# How does the convection threshold of a silicon melt in a vertical magnetic field respond when one condition changes?

**Question.** I have a horizontal layer of silicon melt, 5 cm deep, in a vertical field of 0.1 T. The bottom is hotter than the top by 25 K. For a strong field I was given the critical temperature difference

$$\Delta T_\infty=\frac{\pi^2\sigma B^2\alpha}{\rho g\beta H},$$

which doesn't contain the viscosity. Now I change one thing at a time and keep the rest, including the applied temperature difference:

1. the field is doubled;
2. the depth is halved;
3. the kinematic viscosity is doubled;
4. the thermal diffusivity is raised by one fifth.

Which way does the threshold move, by how much, and does the change stop the convection?

I treat the liquid as a model melt with these assumed properties:

| Property | Assumed value |
|---|---|
| electrical conductivity $\sigma$ | 1.2 × 10⁶ S/m |
| density $\rho$ | 2500 kg/m³ |
| kinematic viscosity $\nu$ | 3 × 10⁻⁷ m²/s |
| thermal diffusivity $\alpha$ | 2.5 × 10⁻⁵ m²/s |
| volume expansion coefficient $\beta$ | 1.4 × 10⁻⁴ 1/K |

Gravity is $g=$ 9.81 m/s².

---

**Answer.** Doubling the field or halving the depth raises the threshold above your 25 K, so small convection rolls die out. The other two changes also raise it, but not far enough. The numbers below belong to the model melt with your assumed properties.

## Where the threshold comes from

Let $\Delta T>0$ be the bottom temperature minus the top temperature, and let $z$ point upward. The premises are:

- The layer is horizontally unbounded, with flat, stress-free, electrically insulating surfaces at fixed temperatures.
- Density varies only in the buoyancy term (Boussinesq approximation).
- The magnetic field of the induced currents is left out.
- The disturbances are small, straight rolls along $y$.

With wavenumber $k$ and growth rate $s$, take

$$w=W e^{st}\cos kx\,\sin\frac{\pi z}{H},\qquad u=-\frac{\pi W}{kH}e^{st}\sin kx\,\cos\frac{\pi z}{H},$$

$$\theta=\Theta e^{st}\cos kx\,\sin\frac{\pi z}{H}.$$

Here $w$ and $u$ are the vertical and horizontal velocities, and $\theta$ is the temperature disturbance. This flow has zero divergence.

The motion across the field drives a current $j_y=-\sigma uB$ along the rolls. It doesn't vary along $y$, has no component through the surfaces and averages to zero over a wavelength, so no electric potential is needed to close it. The resulting force per volume is $-\sigma B^2u$ in the $x$ direction. **The field brakes the horizontal part of the motion.**

Taking the curl of the momentum equation removes the pressure. With $K^2=k^2+\pi^2/H^2$, the momentum and heat equations become

$$\left(s+\nu K^2+\frac{\sigma B^2}{\rho}\frac{\pi^2}{H^2K^2}\right)W=g\beta\frac{k^2}{K^2}\Theta,$$

$$\left(s+\alpha K^2\right)\Theta=\frac{\Delta T}{H}W.$$

Call the mechanical damping rate $D$ (the bracket without $s$), the thermal damping rate $A=\alpha K^2$, and the product of the two couplings $G=g\beta\Delta T\,k^2/(HK^2)$. Then

$$(s+D)(s+A)=G.$$

The discriminant of this quadratic is $(D-A)^2+4G>0$, so both growth rates are real. Onset is therefore steady, and it occurs at $G=DA$:

$$\frac{g\beta\Delta T}{H}\,\frac{k^2}{K^2}=\frac{\pi^2\alpha\sigma B^2}{\rho H^2}+\alpha\nu K^4 .$$

The magnetic term on the right doesn't depend on the roll width. Narrower rolls have less horizontal motion to brake, but they lose their heat faster, and the two effects cancel in the product $DA$.

## How viscosity drops out

Let $x=(kH/\pi)^2$, so that one roll has width $\pi/k=H/\sqrt{x}$. Also define the Hartmann number $\mathrm{Ha}=BH\sqrt{\sigma/(\rho\nu)}$ and $q=\mathrm{Ha}^2/\pi^2$. The onset condition becomes

$$\Delta T(x)=\Delta T_\infty\,\frac{1+x}{x}\left[1+\frac{(1+x)^2}{q}\right].$$

The roll with the smallest $\Delta T$ sets the threshold. Setting the derivative to zero gives

$$(1+x)^2(2x-1)=q .$$

For $x>1/2$ the left side rises from zero without bound, and for $0<x<1/2$ it is negative. There is thus one positive solution, and it is the minimum because $\Delta T(x)$ diverges at both ends. Inserting it gives

$$\boxed{\Delta T_c=\Delta T_\infty\left(1+\frac{3}{2x-1}\right)}$$

As $\mathrm{Ha}\to\infty$, $x\to\infty$ and the bracket tends to 1. This is your formula, equivalent to $\mathrm{Ra}_c\to\pi^2\mathrm{Ha}^2$ with $\mathrm{Ra}=g\beta\Delta T H^3/(\nu\alpha)$. At finite $\mathrm{Ha}$ the bracket retains a viscous contribution.

## Prediction by reasoning

Start with the limiting law, then ask what the bracket does. It falls when $q=\sigma B^2H^2/(\pi^2\rho\nu)$ rises.

**Field doubled: up, by less than a factor of 4.** The braking force is proportional to $B^2$, which gives the factor 4 in $\Delta T_\infty$. The larger $q$ reduces the bracket and takes a little of that back.

**Depth halved: up, by more than a factor of 2.** At a fixed roll width, a shallower layer forces more horizontal motion for the same vertical motion. The magnetic term therefore grows as $1/H^2$. The driving gradient is $\Delta T/H$, which leaves $\Delta T_\infty\propto1/H$. The smaller $q$ increases the bracket as well.

**Viscosity doubled: up, through the bracket alone.** The limiting law predicts no change. The finite-field threshold rises because $q$ is halved.

**Thermal diffusivity up by one fifth: up by exactly one fifth.** A warm parcel loses its excess temperature faster, so a larger difference is needed to sustain the motion. Since $q$ doesn't contain $\alpha$, the bracket stays fixed.

For small changes, the size follows from differentiating the boxed result along the solution for $x$:

$$\frac{d\ln(\Delta T_c/\Delta T_\infty)}{d\ln q}=-\frac{1}{2x}.$$

The local exponents of $\Delta T_c$ are therefore

| Quantity changed | Exponent | Value at your starting point |
|---|---|---|
| $B$ | $2-1/x$ | 1.92 |
| $H$ | $-1-1/x$ | −1.08 |
| $\nu$ | $1/(2x)$ | 0.0411 |
| $\alpha$ | $1$ | 1 |

A one percent increase in viscosity thus raises the threshold by about 0.0411 percent.

## Calculation

At the starting point:

- $\mathrm{Ha}=$ 200
- $q=$ 4050
- $x=$ 12.2, so one roll is 1.43 cm wide
- $\Delta T_\infty=$ 17.2 K
- $\Delta T_c=$ 19.5 K

The viscous contribution puts the threshold 12.8 percent above the limiting law. Your applied 25 K exceeds it, so small rolls grow.

For each change, recompute $q$, solve $(1+x)^2(2x-1)=q$ again, and insert the new $x$ into the boxed formula:

| Change | New $x$ | Factor from limiting law | $\Delta T_c$ (K) | Actual factor | Small rolls at 25 K |
|---|---|---|---|---|---|
| none | 12.2 | 1 | 19.5 | 1 | grow |
| $B\to2B$ | 19.6 | 4 | 74.4 | 3.82 | decay |
| $H\to H/2$ | 7.50 | 2 | 41.9 | 2.15 | decay |
| $\nu\to2\nu$ | 9.57 | 1 | 20.1 | 1.03 | grow |
| $\alpha\to6\alpha/5$ | 12.2 | 6/5 | 23.4 | 6/5 | grow |

All four signs agree with the reasoning. The actual factors also fall on the predicted sides of the limiting ones: below 4 for the field, above 2 for the depth and above 1 for the viscosity.

## How much field do you need?

You don't have to double the field to hold 25 K. Since $\Delta T_\infty$ is proportional to $q$ when only $B$ varies, eliminating $q$ from the boxed formula gives

$$\Delta T_c=\frac{2\pi^4\nu\alpha}{g\beta H^3}(1+x)^3 .$$

Set $\Delta T_c$ equal to the applied difference and solve for $x$:

$$x=\left(\frac{g\beta H^3\Delta T}{2\pi^4\nu\alpha}\right)^{1/3}-1 .$$

The corresponding field is

$$B=\frac{\pi}{H}\sqrt{\frac{\rho\nu}{\sigma}(1+x)^2(2x-1)} .$$

For your layer this gives $x=$ 13.3 and $B=$ 0.114 T. Both $\Delta T_c$ and $B$ increase with $x$, so any stronger field puts the threshold above 25 K, and the small rolls considered here decay.

The critical temperature difference is plotted against the field $B$, both from the full result and from the limiting law, with the depth held at 5 cm and the melt properties at their assumed values. The full result lies above the limiting law throughout the plotted range, so it reaches your applied 25 K at the weaker field, 0.114 T instead of 0.120 T.

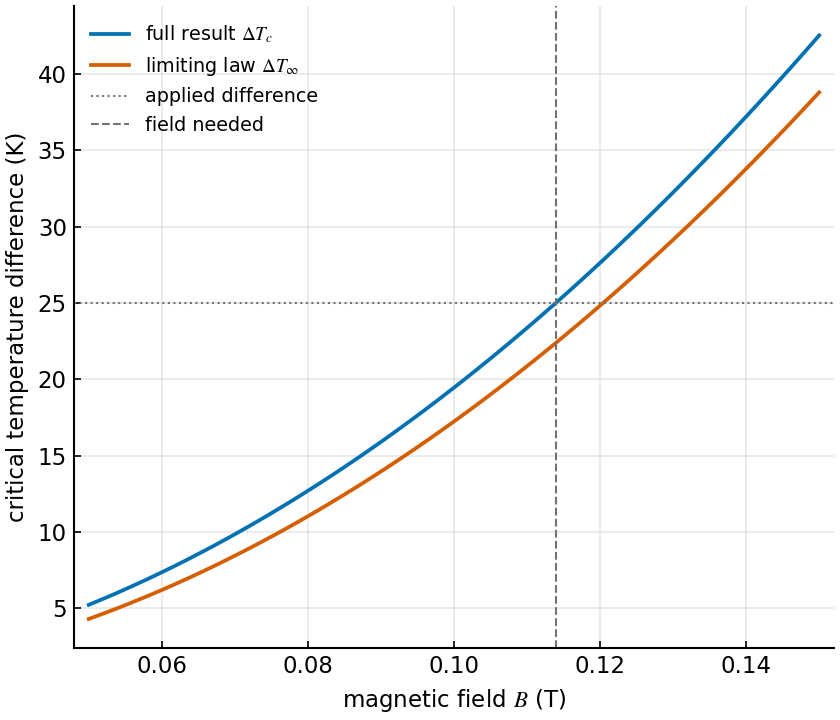

